# When does half the boron sit in clusters?

**Student:** Boron in silicon lies beside dissolving {311} defects, and they release interstitials. At what interstitial supersaturation is half of the boron clustered?

**Lecturer:** Take one dominant cluster, $\mathrm{B}_n\mathrm{I}_m$, with $n\ge 2$ boron atoms and $m\ge 1$ interstitials. Four quantities describe the layer:

- $C_s$, the concentration of substitutional boron;
- $C_{cl}$, the concentration of clusters, counted as clusters and not as boron atoms;
- $C_T$, the total boron concentration;
- $S=C_I/C_I^*$, the free interstitial concentration divided by its equilibrium value at the same temperature and Fermi level.

The cluster obeys $C_{cl}=K\,C_s^{\,n}S^m$, and the answer is

$$S_{1/2}=\left[\frac{1}{nK}\left(\frac{2}{C_T}\right)^{n-1}\right]^{1/m}.$$

**Student:** You have handed me the power law and the answer together. Why should I accept the power law?

**Lecturer:** You need not. I will derive it twice, first from reaction rates and then from a free energy, and each route will go on to the threshold by itself.

## First route: reaction rates

**Lecturer:** Let boron move as a pair BI. Pairs form at the rate $a_P C_s C_I$ and break up at the rate $b_P C_P$, where $C_P$ is their concentration. Clusters grow by capturing pairs and shrink by emitting them. For $\mathrm{B_3I_2}$ the reactions are

$$\mathrm{B+I\rightleftharpoons BI},\qquad \mathrm{B+BI\rightleftharpoons B_2I},\qquad \mathrm{B_2I+BI\rightleftharpoons B_3I_2}.$$

Call the forward and reverse coefficients of the two captures $a_1,b_1$ and $a_2,b_2$.

**Student:** A steady concentration means that inflow equals outflow. It does not mean that each reaction balances its own reverse. Couldn't a current run through the whole chain?

**Lecturer:** Follow the chain from its end. In a uniform layer, $\mathrm{B_3I_2}$ takes part in the last reaction alone, so

$$\frac{dC_{cl}}{dt}=a_2C_{B_2I}C_P-b_2C_{cl}.$$

If $C_{cl}$ is steady, the last reaction has no net rate. $\mathrm{B_2I}$ takes part in the last two reactions, so its steady concentration now requires the middle one to balance. The pairs then lose nothing to net capture, and pair formation must balance as well. The absence of a current follows from the steady state and the open end of the chain.

**Student:** Then I can multiply the balances?

**Lecturer:** Yes. With $\kappa_P=a_P/b_P$, $\kappa_1=a_1/b_1$ and $\kappa_2=a_2/b_2$,

$$C_P=\kappa_PC_sC_I,\qquad C_{B_2I}=\kappa_1C_sC_P,\qquad C_{cl}=\kappa_2C_{B_2I}C_P.$$

Substitution gives

$$C_{cl}=\kappa_P^2\kappa_1\kappa_2\,C_s^3C_I^2=K\,C_s^3S^2,\qquad K=\kappa_P^2\kappa_1\kappa_2\,(C_I^*)^2.$$

**Student:** That settles $n=3$ and $m=2$. What about other clusters?

**Lecturer:** Begin with one substitutional atom and let it capture $n-1$ pairs. Each capture multiplies the concentration by a constant times $C_P$, and hence by a constant times $C_sC_I$. The product has $n$ boron atoms and $n-1$ interstitials.

Now add $m-n+1$ interstitials one at a time, or release them one at a time if that number is negative. Each addition contributes a factor $C_I$, and each release a factor $1/C_I$. The same argument from the end of the chain balances every step. The power of $C_s$ is $1+(n-1)=n$, and the power of $C_I$ is $(n-1)+(m-n+1)=m$. Collect the constants and the factor $(C_I^*)^m$ into $K$, and the power law is

$$C_{cl}=K\,C_s^{\,n}S^m.$$

**Student:** For the threshold, I would set $C_{cl}=C_s$. Doesn't that mean half and half?

**Lecturer:** It would put equal numbers of clusters and substitutional atoms in the layer, but each cluster contains $n$ boron atoms. The clustered share of the boron would be $n/(n+1)$, which is $3/4$ for $\mathrm{B_3I_2}$. The count must be made in atoms. With the boron in pairs and intermediate clusters left out of the sum,

$$C_T=C_s+nC_{cl}=C_s+nK\,C_s^{\,n}S^m.$$

At half clustering, $C_s=C_T/2$ and $nC_{cl}=C_T/2$. Therefore

$$nK\left(\frac{C_T}{2}\right)^nS_{1/2}^m=\frac{C_T}{2}.$$

Divide by $nK(C_T/2)^n$:

$$S_{1/2}^m=\frac{1}{nK}\left(\frac{C_T}{2}\right)^{1-n}=\frac{1}{nK}\left(\frac{2}{C_T}\right)^{n-1}.$$

The positive $m$-th root is the stated result.

**Student:** Could the same $S$ also allow another clustered share?

**Lecturer:** Let $f=nC_{cl}/C_T$ be that share, so $C_s=(1-f)C_T$. The power law becomes

$$\frac{f}{(1-f)^n}=nK\,C_T^{\,n-1}S^m.$$

As $f$ runs from 0 to 1, the left side rises steadily from zero without bound. Each positive $S$ therefore has one $f$, and a larger $S$ has a larger $f$. More than half of the boron is clustered when $S>S_{1/2}$, and less than half when $S<S_{1/2}$.

## Second route: minimum free energy

**Student:** Suppose I distrust your reaction chain. Can you reach the threshold without any reactions?

**Lecturer:** Yes. Hold the temperature, the Fermi level, the total boron and the chemical potential of the interstitials fixed. The equilibrium share $f$ then minimises the free energy $\Omega$ per volume, from which the chemical potential times the number of bound interstitials has been subtracted.

We need the entropy of placing the boron and the clusters. For $N$ sites and $M\ll N$ independent objects, the logarithm of the number of arrangements is close to $\ln(N^M/M!)$. Stirling's formula for large $M$ gives

$$\ln\frac{N^M}{M!}\simeq -M\left[\ln\frac{M}{N}-1\right].$$

Let $c_0$ be the number of sites per volume. If a cluster has several orientations at a site, their number adds a constant to its free energy.

**Student:** And where does the supersaturation enter?

**Lecturer:** Through the interstitials that a cluster binds. Free interstitials are dilute, so their chemical potential is $\mu_I=\mu_I^*+k_BT\ln S$, where $\mu_I^*$ belongs to $C_I=C_I^*$. Let $g_s$ and $g_{cl}$ be the free energies of one substitutional atom and one cluster, without the placement entropy. Forming a cluster from $n$ atoms and $m$ interstitials changes this part of the free energy by

$$g_{cl}-ng_s-m\mu_I=k_BT(\gamma-m\ln S),\qquad \gamma=\frac{g_{cl}-ng_s-m\mu_I^*}{k_BT}.$$

Put $C_s=(1-f)C_T$ and $C_{cl}=fC_T/n$. Apart from terms independent of $f$,

$$\frac{\Omega}{k_BT}=(1-f)C_T\left[\ln\frac{(1-f)C_T}{c_0}-1\right]+\frac{fC_T}{n}\left[\ln\frac{fC_T}{nc_0}-1+\gamma-m\ln S\right].$$

Differentiate with respect to $f$. The $-1$ in each bracket cancels against the derivative of its logarithm, leaving

$$\frac{1}{C_Tk_BT}\frac{d\Omega}{df}=-\ln\frac{(1-f)C_T}{c_0}+\frac1n\left[\ln\frac{fC_T}{nc_0}+\gamma-m\ln S\right].$$

**Student:** A zero slope could also mark a maximum.

**Lecturer:** The second derivative rules that out:

$$\frac{1}{C_Tk_BT}\frac{d^2\Omega}{df^2}=\frac{1}{1-f}+\frac{1}{nf}>0\qquad(0<f<1).$$

The slope runs from $-\infty$ near $f=0$ to $+\infty$ near $f=1$, so there is one minimum. Now ask for the supersaturation that puts this minimum at $f=1/2$. Setting the slope to zero and multiplying by $n$ gives

$$m\ln S_{1/2}=\gamma+\ln\frac{C_T}{2nc_0}-n\ln\frac{C_T}{2c_0}
=\gamma-\ln n-(n-1)\ln\frac{C_T}{2c_0}.$$

Exponentiate:

$$S_{1/2}^m=\frac{e^\gamma}{n}\left(\frac{2c_0}{C_T}\right)^{n-1}.$$

**Student:** This contains $\gamma$ and $c_0$. The result we want contains $K$. Are you going to borrow $K$ from the first route?

**Lecturer:** No, the zero slope supplies it. At a general $f$, write the condition in terms of concentrations:

$$\ln\frac{C_{cl}}{c_0}=n\ln\frac{C_s}{c_0}-\gamma+m\ln S.$$

Exponentiation gives $C_{cl}=e^{-\gamma}c_0^{\,1-n}C_s^{\,n}S^m$. The power law has appeared as a property of the minimum, with

$$K=e^{-\gamma}c_0^{\,1-n}.$$

Thus $e^\gamma c_0^{\,n-1}=1/K$, and the threshold becomes

$$S_{1/2}=\left[\frac{1}{nK}\left(\frac{2}{C_T}\right)^{n-1}\right]^{1/m}.$$

The two routes agree.

## The layer beside the {311} defects

**Student:** Put numbers into it. What happens for $\mathrm{B_3I_2}$?

**Lecturer:** With $n=3$ and $m=2$,

$$S_{1/2}=\frac{2}{C_T\sqrt{3K}}.$$

Consider a model layer at 750 °C with a total boron concentration of 10¹⁹ cm$^{-3}$ and an assumed $K$ of 10⁻⁴⁴ cm$^6$. Its threshold is $S_{1/2}=$ 1150. In terms of chemical potential, this is $k_BT\ln S_{1/2}=$ 0.622 eV per interstitial above equilibrium.

Let the dissolving defects first maintain an assumed supersaturation of 2000. Later, let it fall to an assumed 500. Solving the boron balance at each value gives:

| Stage | $S$ | Clustered share of boron |
|---|---:|---:|
| Early | 2000 | 0.626 |
| Threshold | 1150 | 1/2 |
| Late | 500 | 0.280 |

The early stage lies above the threshold and the late stage below it. If the clusters keep up with the falling supersaturation, they return boron to substitutional sites between the two stages.

**Student:** "Threshold" sounds like a switch. Does the clustering switch on at $S_{1/2}$?

**Lecturer:** It passes through one half smoothly. Take the logarithm of the equation for $f$ and differentiate at fixed $C_T$ and $K$:

$$\left(\frac1f+\frac{n}{1-f}\right)df=m\,d\ln S.$$

At $f=1/2$ this gives

$$\frac{df}{d\ln S}=\frac{m}{2(n+1)},$$

which is $1/4$ for $\mathrm{B_3I_2}$. The clustered share reaches 0.1 at 0.185 times $S_{1/2}$, and it reaches 0.9 at 15 times $S_{1/2}$.

The plot below shows the clustered share $f$ against $S$ for $\mathrm{B_3I_2}$, with $C_T$ held at 10¹⁹ cm$^{-3}$ and $K$ at 10⁻⁴⁴ cm$^6$. The curve has no jump at $S_{1/2}$: it crosses one half there as part of a gradual rise that spreads over several decades of supersaturation.

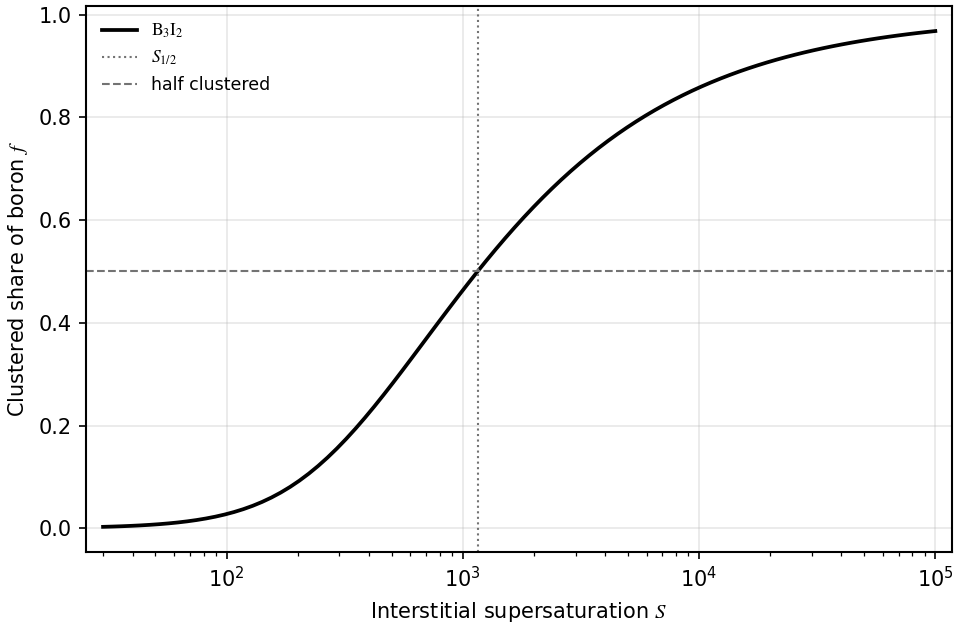

**Student:** Suppose I double the boron concentration. Shouldn't I need more interstitials to cluster half of it?

**Lecturer:** At fixed $K$, you need more bound interstitials but a lower supersaturation. At half clustering the bound concentration is $mC_{cl}=mC_T/(2n)$, or $C_T/3$ for $\mathrm{B_3I_2}$. In this layer it is 3.33 × 10¹⁸ cm$^{-3}$, and it doubles with $C_T$. The threshold, however, varies as $C_T^{-(n-1)/m}$. For $\mathrm{B_3I_2}$ that is $1/C_T$, so doubling the boron at fixed $K$ halves $S_{1/2}$.

**Student:** Those bound interstitials have to come from somewhere. If the clusters drain the free ones, is the formula spoiled?

**Lecturer:** The $S$ in the formula is the local value after the drain has acted. A weak supply changes the $S$ that the layer reaches, while the relation between that $S$ and $f$ stays the same as long as the clusters are in local equilibrium.

## What each route assumes

**Student:** Which premises would I have to attack to bring down each derivation?

**Lecturer:** Both routes share these:

- One cluster type dominates, so the boron balance contains $C_s$ and $nC_{cl}$ alone.
- $C_T$ is the local total when $f$ is evaluated.
- Temperature and Fermi level are fixed, so $K$ is constant while $S$ varies.
- Clusters adjust fast enough for local equilibrium to hold as the {311} defects dissolve.

The rate route further assumes:

- The layer is uniform, and the cluster forms through an unbranched chain of reversible steps.
- Each forward rate is proportional to the product of the reacting concentrations, and each reverse rate follows its own reaction in the same way.
- The rate coefficients do not depend on the concentrations.

It needs no expression for entropy or free energy.

The free-energy route further assumes:

- Substitutional atoms and clusters are dilute, independent objects placed at random.
- Free interstitials are dilute, which gives the term $k_BT\ln S$.
- The interstitial chemical potential is fixed during the minimisation.
- The free energies $g_s$ and $g_{cl}$ do not depend on $f$.

It needs no reaction path and no rate coefficient. An objection to the pair-capture chain therefore leaves the second derivation standing, provided that its own premises hold.